\section*{Time-step bias of Verlet averages and Richardson extrapolation}

\subsection*{Statement}

A classical coordinate $x$ with mass $m$ and momentum $p$ moves in a smooth potential $U(x)$. With $U'_n=U'(x_n)$, one velocity Verlet step of length $h$ is
\begin{equation}\label{verlet}
p_{n+1/2}=p_n-\frac h2U'_n,\qquad
x_{n+1}=x_n+\frac hm\,p_{n+1/2},\qquad
p_{n+1}=p_{n+1/2}-\frac h2U'_{n+1}.
\end{equation}
Angle brackets denote the average over $L$ steps of one orbit in the limit $L\to\infty$. The kinetic and configurational temperatures are defined with whole-step values:
\begin{equation}\label{temps}
k_BT_{\rm kin}=\frac{\langle p^2\rangle}{m},\qquad
k_BT_{\rm conf}=\frac{\langle U'^2\rangle}{\langle U''\rangle}.
\end{equation}

\paragraph{(a) Oscillator.} Let $U=\frac12m\omega^2x^2$, so that $k_BT_{\rm conf}=m\omega^2\langle x^2\rangle$. Put $z=\omega h$ and $\kappa=1-z^2/4$, and let $0<z<2$. The step \eqref{verlet} conserves
\begin{equation}\label{inv}
E_h=\frac{p^2}{2m}+\frac12m\omega^2x^2\left(1-\frac{\omega^2h^2}{4}\right),
\end{equation}
and on every orbit
\begin{equation}\label{ratio}
T_{\rm kin}=\frac{E_h}{k_B}=T_{\rm conf}\left(1-\frac{\omega^2h^2}{4}\right).
\end{equation}

\paragraph{(b) Even expansion.} For a general potential, draw starting points from a density $\rho(x,p)$ that is independent of $h$. Let $A(h)$ be the mean over $\rho$ of $\langle f\rangle$, where $f(x,p)$ is a continuous observable. Suppose that
\begin{enumerate}
\item[(i)] for $0<|h|<h_0$, almost every orbit is bounded in both directions of time and has an average $\langle f\rangle$;
\item[(ii)] $A(h)$, continued to $h=0$ by its limit $A_0$, has six continuous derivatives;
\item[(iii)] $\rho$ and $f$ are even in $p$.
\end{enumerate}
Then, with constants $a$ and $b$,
\begin{equation}\label{even}
A(h)=A_0+ah^2+bh^4+O(h^6).
\end{equation}
The expansion also holds, without (iii), for any integrator whose step map $\Phi_h$ preserves phase-space volume and is symmetric, meaning $\Phi_{-h}=\Phi_h^{-1}$.

\paragraph{(c) Extrapolation.} Let $0<2h<h_0$, and let $\hat A_h$ and $\hat A_{2h}$ be independent unbiased estimates of $A(h)$ and $A(2h)$, with variances $s_h^2$ and $s_{2h}^2$. The Richardson estimate of $A_0$, its expectation and its variance are
\begin{equation}\label{rich}
\hat A_R=\frac{4\hat A_h-\hat A_{2h}}{3},\qquad
\mathrm E[\hat A_R]=A_0-4bh^4+O(h^6),\qquad
s_R^2=\frac{16s_h^2+s_{2h}^2}{9}.
\end{equation}

\subsection*{First derivation: the phase-space map}

\paragraph{Part (a).} With $q=m\omega x$, each substep of \eqref{verlet} is a shear of the column vector $(q,p)^{\mathsf T}$. Their product is
\begin{equation}\label{matrix}
M=\begin{pmatrix}1&0\\-z/2&1\end{pmatrix}
\begin{pmatrix}1&z\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\-z/2&1\end{pmatrix}
=\begin{pmatrix}1-z^2/2&z\\-z\kappa&1-z^2/2\end{pmatrix}.
\end{equation}
Define $\theta$ in $(0,\pi)$ by $\sin(\theta/2)=z/2$. Then $\cos\theta=1-z^2/2$ and $\sin\theta=z\sqrt\kappa$, and rescaling $q$ by $\sqrt\kappa$ turns the step into a rotation:
\begin{equation}
\begin{pmatrix}\sqrt\kappa\,q_{n+1}\\p_{n+1}\end{pmatrix}
=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}
\begin{pmatrix}\sqrt\kappa\,q_n\\p_n\end{pmatrix}.
\end{equation}
A rotation conserves the squared radius $r^2=p^2+\kappa q^2=2mE_h$, which proves \eqref{inv}. The orbit is
\begin{equation}
\sqrt\kappa\,q_n=r\sin(n\theta+\varphi),\qquad p_n=r\cos(n\theta+\varphi),
\end{equation}
with $\varphi$ fixed by the starting point. The squares of these two quantities are $\frac12r^2[1\mp\cos(2n\theta+2\varphi)]$. Summing a geometric series gives
\begin{equation}
\left|\frac1L\sum_{n=0}^{L-1}e^{2in\theta}\right|
=\frac{|\sin L\theta|}{L\sin\theta}\le\frac{1}{L\sin\theta},
\end{equation}
so the oscillating terms average to zero. Hence $\langle p^2\rangle=\kappa\langle q^2\rangle=mE_h$. Since $k_BT_{\rm conf}=\langle q^2\rangle/m$, this is \eqref{ratio}.

\paragraph{Part (b).} For any potential the step is $\Phi_h=K_{h/2}D_hK_{h/2}$, where the kick $K$ changes $p$ at fixed $x$ and the drift $D$ changes $x$ at fixed $p$. Each factor has unit Jacobian and is inverted by reversing the sign of $h$. The product therefore preserves volume, and
\begin{equation}
\Phi_h^{-1}=K_{-h/2}D_{-h}K_{-h/2}=\Phi_{-h}.
\end{equation}
A run with step $-h$ thus follows the orbit of $\Phi_h$ backwards.

By Birkhoff's theorem, for an invertible volume-preserving map on an invariant set of finite volume, the forward and backward averages of an integrable function agree almost everywhere. The points whose whole orbit stays within a given ball form such a set, and the continuous $f$ is integrable on it. By (i), a sequence of growing balls covers almost all starting points in this way. Averaging over the same $\rho$ for both signs of the step gives $A(-h)=A(h)$. By (ii) and Taylor's theorem, the odd coefficients vanish and \eqref{even} follows.

\paragraph{Part (c).} By \eqref{even}, the combination $\alpha\hat A_h+\beta\hat A_{2h}$ has the expectation
\begin{equation}
(\alpha+\beta)A_0+(\alpha+4\beta)ah^2+(\alpha+16\beta)bh^4+O(h^6).
\end{equation}
The conditions $\alpha+\beta=1$ and $\alpha+4\beta=0$ give $\alpha=4/3$ and $\beta=-1/3$, whence $\alpha+16\beta=-4$. If the two estimates have covariance $C$, the variance of the combination is
\begin{equation}\label{cov}
\alpha^2s_h^2+\beta^2s_{2h}^2+2\alpha\beta C=\frac{16s_h^2+s_{2h}^2-8C}{9}.
\end{equation}
Independence sets $C=0$ and completes \eqref{rich}.

\subsection*{Second derivation: difference equation and line fit}

\paragraph{Part (a).} The half-step momenta on either side of step $n$ are
\begin{equation}\label{half}
p_{n\pm1/2}=p_n\mp\frac h2U'_n=\pm\frac mh\,(x_{n\pm1}-x_n).
\end{equation}
Their difference and their sum give
\begin{equation}\label{rec}
x_{n+1}-2x_n+x_{n-1}=-\frac{h^2}{m}U'_n,\qquad
p_n=\frac{m(x_{n+1}-x_{n-1})}{2h}.
\end{equation}
For the oscillator the right side of the recurrence is $-z^2x_n$. Multiplying the recurrence by $x_{n+1}-x_{n-1}$ and rearranging yields
\begin{equation}
(x_{n+1}-x_n)^2+z^2x_nx_{n+1}=(x_n-x_{n-1})^2+z^2x_{n-1}x_n,
\end{equation}
so the left side is independent of $n$. Insert $x_{n+1}=(1-z^2/2)x_n+hp_n/m$. The terms in $x_np_n$ cancel, leaving $h^2p_n^2/m^2+z^2\kappa x_n^2=2h^2E_h/m$. This proves \eqref{inv}, and because $\kappa>0$ the orbit is bounded.

For any potential, \eqref{half} implies the two identities
\begin{align}
x_{n+1}p_{n+1/2}-x_np_{n-1/2}&=h\left(\frac{p_{n+1/2}^2}{m}-x_nU'_n\right),\label{tele}\\
\frac12\left(p_{n+1/2}^2+p_{n-1/2}^2\right)&=p_n^2+\frac{h^2}{4}U_n'^2.\label{squares}
\end{align}
Average them over $L$ steps of a bounded orbit, and denote this finite average by a bar. The left side of \eqref{tele} telescopes to a term $O(1/L)$. The two half-step squares in \eqref{squares} have averages that differ by an end term $O(1/L)$. Eliminating the half-step average gives a discrete virial theorem:
\begin{equation}\label{virial}
\frac{\overline{p^2}}{m}=\overline{xU'}-\frac{h^2}{4m}\overline{U'^2}+O(1/L).
\end{equation}
For the oscillator, \eqref{virial} and the average of \eqref{inv} read
\begin{equation}
\frac{\overline{p^2}}{m}-\kappa m\omega^2\overline{x^2}=O(1/L),\qquad
\frac{\overline{p^2}}{m}+\kappa m\omega^2\overline{x^2}=2E_h.
\end{equation}
Adding and subtracting shows that $\overline{p^2}/m$ and $\kappa m\omega^2\overline{x^2}$ both converge to $E_h$, which is \eqref{ratio}.

\paragraph{Part (b).} The recurrence in \eqref{rec} contains the step through $h^2$, and it is started from $x_0$ and
\begin{equation}
x_1=x_0+\frac{hp_0}{m}-\frac{h^2}{2m}U'_0.
\end{equation}
The replacement $(h,p_0)\to(-h,-p_0)$ leaves $x_0$, $x_1$ and the recurrence unchanged. By induction it leaves every $x_n$ unchanged, and by \eqref{rec} it reverses every $p_n$. By (iii) the two orbits have the same $\langle f\rangle$ and the same statistical weight. Integration over starting points gives $A(-h)=A(h)$, and Taylor's theorem with (ii) gives \eqref{even}.

\paragraph{Part (c).} Regard the estimates as data at $u_1=h^2$ and $u_2=4h^2$ on the axis of squared step length $u$. Fit a straight line by least squares with weights $w_1=s_h^{-2}$ and $w_2=s_{2h}^{-2}$. The line passes through both points, so its intercept at $u=0$ is
\begin{equation}
\frac{u_2\hat A_h-u_1\hat A_{2h}}{u_2-u_1}=\hat A_R.
\end{equation}
The fit reproduces $A_0+au$ and replaces $bu^2$ by the chord $b[(u_1+u_2)u-u_1u_2]$. The intercept is therefore biased by $-bu_1u_2+O(h^6)=-4bh^4+O(h^6)$.

For independent data weighted by their inverse variances, the covariance matrix of intercept and slope is the inverse of the normal matrix
\begin{equation}
G=\begin{pmatrix}w_1+w_2&h^2(w_1+4w_2)\\h^2(w_1+4w_2)&h^4(w_1+16w_2)\end{pmatrix},
\qquad \det G=9h^4w_1w_2.
\end{equation}
The intercept has the variance
\begin{equation}
(G^{-1})_{11}=\frac{w_1+16w_2}{9w_1w_2}=\frac{16s_h^2+s_{2h}^2}{9},
\end{equation}
which completes \eqref{rich}.

\subsection*{What each route assumes}

\paragraph{First route.} Part (a) uses a linear force to obtain a constant matrix, and $0<z<2$ to obtain a real angle with $\sin\theta\ne0$. At $z=2$, \eqref{matrix} gives $q_n=(-1)^n(q_0-2np_0)$, which is unbounded for $p_0\ne0$. Part (b) uses symmetry, volume preservation and bounded orbits. It uses neither (iii) nor any further property of the Verlet step, and so proves the extension to other integrators. Part (c) needs finite variances, and \eqref{cov} covers correlated estimates as well.

\paragraph{Second route.} Part (a) needs no solution for the orbit. The virial theorem \eqref{virial} holds for bounded orbits in any smooth potential; the linear force enters through the invariant and the reduction of both force averages to $\overline{x^2}$. Part (b) uses the Verlet recurrence and the parity condition (iii), and takes the existence of the averages from (i). It needs neither volume preservation nor Birkhoff's theorem. Part (c) needs independent estimates with finite, nonzero variances.

\paragraph{Both routes.} Smoothness (ii) is a separate premise, since evenness by itself would admit a term in $|h|$. Neither route assumes ergodicity or Gaussian errors. The target $A_0$ is the zero-step limit of the average for the chosen $\rho$.

\subsection*{Model of the N$_2$ bond in the liquid}

Let $x$ be the bond extension of a classical harmonic molecule with atomic masses of 14 amu, so that $m$ is half of that. The assumed wavenumber is $\tilde\nu=2400$ cm$^{-1}$, and $\omega=2\pi c\tilde\nu$ with $c$ the speed of light. The liquid is represented by a reservoir at $T=77$ K that supplies canonical starting points and is disconnected during each run. Each run contributes its long-time average. The numbers below belong to this model.

For canonical starting points $E_h=\frac12k_BT(\xi^2+\kappa\eta^2)$, where $\xi$ and $\eta$ are independent standard normal variables. Their squares have mean 1 and variance 2. Take $f=m\omega^2x^2/k_B$, so that $A(h)$ is the mean configurational temperature. For $N$ independent runs, \eqref{ratio} gives
\begin{equation}\label{model}
\mathrm E[T_{\rm kin}]=T\left(1-\frac{z^2}{8}\right),\qquad
A(h)=T\left[1+\frac{z^2}{2(4-z^2)}\right],\qquad
s_h^2=\frac{T^2(1+\kappa^2)}{2\kappa^2N}.
\end{equation}
Premises (i) to (iii) hold with $h_0=2/\omega$, and $A_0=T$, $a=T\omega^2/8$, $b=T\omega^4/32$. The mean kinetic temperature is linear in $h^2$ and extrapolates to $T$ without remainder. For $z<1$, the configurational biases $B_h=A(h)-T$ and $B_R=\mathrm E[\hat A_R]-T$ are related by
\begin{equation}
B_R=-\frac{Tz^4}{2(4-z^2)(1-z^2)}=-\frac{z^2}{1-z^2}\,B_h.
\end{equation}
Extrapolation thus reduces the magnitude of the bias for $z<1/\sqrt2$.

A step $h=0.5$ fs gives $z=0.226$. The root-mean-square extension is then 0.6711 pm, against 0.6690 pm in the zero-step limit. With $N=100000$ runs at each step length, the expectations and errors, in kelvin, are as follows. The last three columns refer to $T_{\rm conf}$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Estimate & $T_{\rm kin}$ & $T_{\rm conf}$ & Bias $B$ & Standard error $s$ & $\sqrt{B^2+s^2}$\\
\hline
Step $2h$ & 75.03 & 79.07 & $2.073$ & 0.250 & 2.088\\
Step $h$ & 76.51 & 77.50 & $0.498$ & 0.245 & 0.555\\
Extrapolated & 77.00 & 76.97 & $-0.027$ & 0.337 & 0.338\\
\hline
\end{tabular}
\end{center}

Extrapolation divides the magnitude of the bias by 18.6 and multiplies the standard error by 1.38. The products $v_h=Ns_h^2$ and $v_R=Ns_R^2$ are independent of $N$. The mean-square error $B^2+s^2$ of $\hat A_R$ is therefore smaller than that of $\hat A_h$ when
\begin{equation}
N>\frac{v_R-v_h}{B_h^2-B_R^2},
\end{equation}
which in this model means more than about 22 thousand runs at each step length.

Extrapolation lowers the total error $\sqrt{B^2+s^2}$ of $T_{\rm conf}$ only within a window of step lengths, as the plot of this error and of the bias alone against $h$ shows for $T=77$ K, $\tilde\nu=2400$ cm$^{-1}$ and $N=100000$ runs at each step length. Below about 0.34 fs the larger standard error of $\hat A_R$ outweighs the bias removed. Beyond $z=1/\sqrt2$, or $h=1.56$ fs, the remaining bias $|B_R|$ itself exceeds $B_h$.

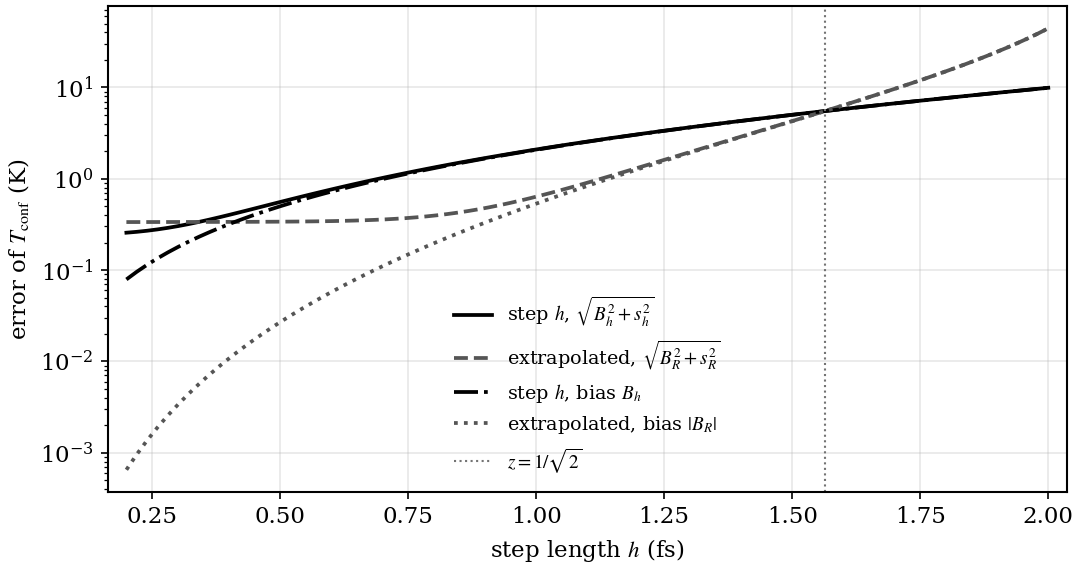

